\subsection*{Question}

The circular photogalvanic effect of one Weyl node is said to have a quantised trace,
\begin{equation}
\operatorname{Tr}\beta = \frac{i\pi e^3}{h^2}\,C ,
\label{eq:quantum}
\end{equation}
with $C$ the charge of the node. The derivation I have seen keeps two bands. I am interested in RhSi at photon energies below 0.7 eV, and a crystal has more than two bands. Where exactly does the two-band assumption enter, what is the first correction without it, and how large is it in this photon range?

\subsection*{Answer}

The assumption enters when the interband dipole product is replaced by the Berry curvature. For the model below, a remote doublet at energy $\Delta$ reduces the trace by the fraction $(w\hbar\omega/v\Delta)^2$, where $v$ is the node velocity and $w$ the velocity that couples the node to the doublet. I have no band parameters for RhSi, so the percentages at the end belong to a model node in your photon range.

\textbf{Conventions and premises.} The electron charge is $-e$ with $e>0$, and the field is $\mathbf E(t)=\mathbf E e^{-i\omega t}+\mathbf E^* e^{i\omega t}$. The lower band $v$ is filled and the upper band $c$ is empty at zero temperature. Other nodes are Pauli blocked, and $dj/dt$ is the injection rate without relaxation. I write $\mathbf r_{nm}=i\langle n|\nabla_{\mathbf k} m\rangle$ for $n\neq m$, and $C$ is the outward flux of the Berry curvature $\boldsymbol\Omega_c$ of the upper band, divided by $2\pi$. With this sign, $H=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ with $v>0$ has $C=-1$.

\textbf{Where two bands are assumed.} The golden-rule rate, weighted by the velocity difference $\nabla_{\mathbf k}E_{cv}/\hbar$ with $E_{cv}=E_c-E_v$, gives
\begin{equation}
\frac{d\mathbf j}{dt}=-\frac{2\pi e^3}{\hbar^2}\int\!\frac{d^3k}{(2\pi)^3}\,
\nabla_{\mathbf k}E_{cv}\,|\mathbf E\cdot\mathbf r_{cv}|^2\,\delta(E_{cv}-\hbar\omega).
\end{equation}
Time reversal maps $\mathbf k$ to $-\mathbf k$, reverses the velocity difference and exchanges $\mathbf r_{cv}$ with $\mathbf r_{vc}$ up to a phase. The part of $|\mathbf E\cdot\mathbf r_{cv}|^2$ symmetric in the field indices therefore cancels. The antisymmetric part is $\tfrac12(\mathbf E\times\mathbf E^*)\cdot(\mathbf r_{cv}\times\mathbf r_{vc})$, so that $dj_i/dt=\beta_{ij}(\mathbf E\times\mathbf E^*)_j$.

In the trace, $\nabla_{\mathbf k}E_{cv}\,\delta(E_{cv}-\hbar\omega)\,d^3k$ becomes the directed area element of the resonant surface:
\begin{equation}
\operatorname{Tr}\beta=\frac{i\pi e^3}{h^2}\,\frac{1}{2\pi}\oint \mathbf F_{cv}\cdot d\mathbf S,
\qquad \mathbf F_{cn}=i\,\mathbf r_{cn}\times\mathbf r_{nc}.
\label{eq:flux}
\end{equation}
No count of bands has been used so far. The quantised object, however, is the flux of the whole Berry curvature,
\begin{equation}
\boldsymbol\Omega_c=\sum_{n\neq c}\mathbf F_{cn}.
\end{equation}
With two bands the sum has one term, $\mathbf F_{cv}=\boldsymbol\Omega_c$, and \eqref{eq:quantum} follows. With more bands,
\begin{equation}
\operatorname{Tr}\beta=\frac{i\pi e^3}{h^2}\Big[C-\frac{1}{2\pi}\sum_{n\neq c,v}\oint\mathbf F_{cn}\cdot d\mathbf S\Big]
\end{equation}
for the $v\to c$ transitions. The node keeps its integer charge, but the light at frequency $\omega$ picks out one pair of bands.

\textbf{A model with remote bands.} Couple the node to a remote doublet at energy $\Delta>0$:
\begin{equation}
H=\begin{pmatrix}\hbar v\,\boldsymbol\sigma\cdot\mathbf k & \hbar w\,\boldsymbol\sigma\cdot\mathbf k\\
\hbar w\,\boldsymbol\sigma\cdot\mathbf k & \Delta\end{pmatrix}.
\end{equation}
For real $v$, $w$ and $\Delta$ this is invariant under time reversal. Since $\boldsymbol\sigma\cdot\mathbf k$ has eigenvalues $\pm k$, with spinors $\chi_\pm$, the problem splits into two blocks
\begin{equation}
h_\pm=\begin{pmatrix}\pm\hbar vk&\pm\hbar wk\\ \pm\hbar wk&\Delta\end{pmatrix}.
\end{equation}
Let $u_\pm$ be their lower eigenvectors. Then $|c\rangle=\chi_+\otimes u_+$ and $|v\rangle=\chi_-\otimes u_-$. Because $\langle\chi_+|\chi_-\rangle=0$,
\begin{equation}
\langle c|\nabla_{\mathbf k}v\rangle=\langle\chi_+|\nabla_{\mathbf k}\chi_-\rangle\,\langle u_+|u_-\rangle .
\end{equation}
The pair flux is thus that of the bare node times an overlap:
\begin{equation}
\operatorname{Tr}\beta=\frac{i\pi e^3}{h^2}\,C\,S,\qquad S=|\langle u_+|u_-\rangle|^2 .
\label{eq:S}
\end{equation}

\textbf{The first correction.} To first order in $k$, $u_\pm\simeq(1,\mp\hbar wk/\Delta)$. The two vectors differ by an angle $2\hbar wk/\Delta$, so $S\simeq1-4(\hbar wk/\Delta)^2$. The second-order level shift $-(\hbar wk)^2/\Delta$ is the same for $c$ and $v$ and drops out of the gap. Resonance is therefore at $2\hbar vk=\hbar\omega$ to this order, and
\begin{equation}
\boxed{\;\operatorname{Tr}\beta\simeq\frac{i\pi e^3}{h^2}\,C\left[1-\left(\frac{w}{v}\,\frac{\hbar\omega}{\Delta}\right)^2\right]\;}
\label{eq:corr}
\end{equation}

\textbf{The overlap without expansion.} Set $q=\hbar vk/\Delta$, $\rho=w/v$ and $s_\pm=\sqrt{(1\pm q)^2/4+\rho^2q^2}$. The eigenvalues of $h_\pm$ give the resonance condition, and the angle between their traceless parts gives the overlap:
\begin{equation}
\frac{\hbar\omega}{\Delta}=q+s_+-s_-,\qquad
S=\frac12+\frac{(1-q^2)/4-\rho^2q^2}{2s_+s_-}.
\label{eq:full}
\end{equation}
Since $s_+^2-s_-^2=q$, we have $s_+-s_-=1/(s_+/q+s_-/q)$. That denominator is an even, convex function of $1/q$, so it does not grow with $q$. The gap then rises steadily with $q$, and there is one resonant sphere.

\textbf{Do the remote bands add a signal of their own?} Not to the trace while $\hbar\omega<\Delta$. Transitions within one block have $\mathbf r_{nm}$ along $\mathbf k$, so their cross product vanishes. Transitions between blocks into a remote band start at an energy of at most zero, the Fermi level. They end at $\Delta$ or above, because the larger eigenvalue of $h_\pm$ is no smaller than its diagonal element $\Delta$. They need at least the photon energy $\Delta$.

\textbf{Size in your photon range.} Take the assumed model values $\Delta=2$ eV and $w/v=0.8$. The leading loss in \eqref{eq:corr} grows as $\omega^2$:

\begin{center}
\begin{tabular}{ccc}
$\hbar\omega$ (eV) & loss from \eqref{eq:corr} (\%) & loss from \eqref{eq:full} (\%)\\ \hline
0.35 & 1.96 & 1.97\\
0.7 & 7.84 & 7.97
\end{tabular}
\end{center}

At the upper end of the range the model's trace is thus 0.920 of the quantised value. To keep the leading loss below 1\%, the photon energy in this model must stay below 0.250 eV.

The expansion of the full overlap \eqref{eq:full} into the leading correction \eqref{eq:corr} is tested here by plotting the trace, relative to its quantised value, from both expressions at $\Delta=2$ eV and $w/v=0.8$. The two curves nearly coincide throughout your photon range, to the left of the vertical line. As $\hbar\omega$ approaches $\Delta$ they separate, and the leading correction overstates the loss.

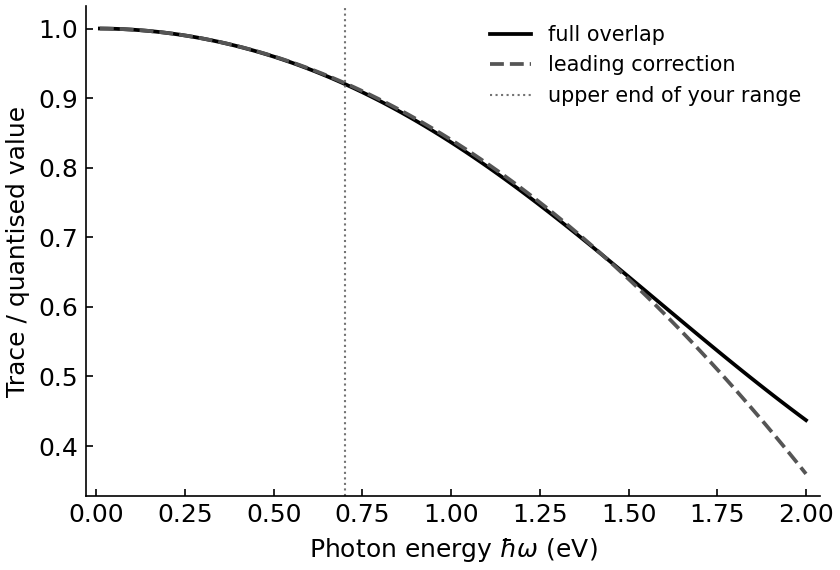

For RhSi, \eqref{eq:corr} gives a number once $v$, $w$ and $\Delta$ are known, provided that its bands near the node have the form of this model. Otherwise, evaluate the pair flux in \eqref{eq:flux} with the bands of the crystal.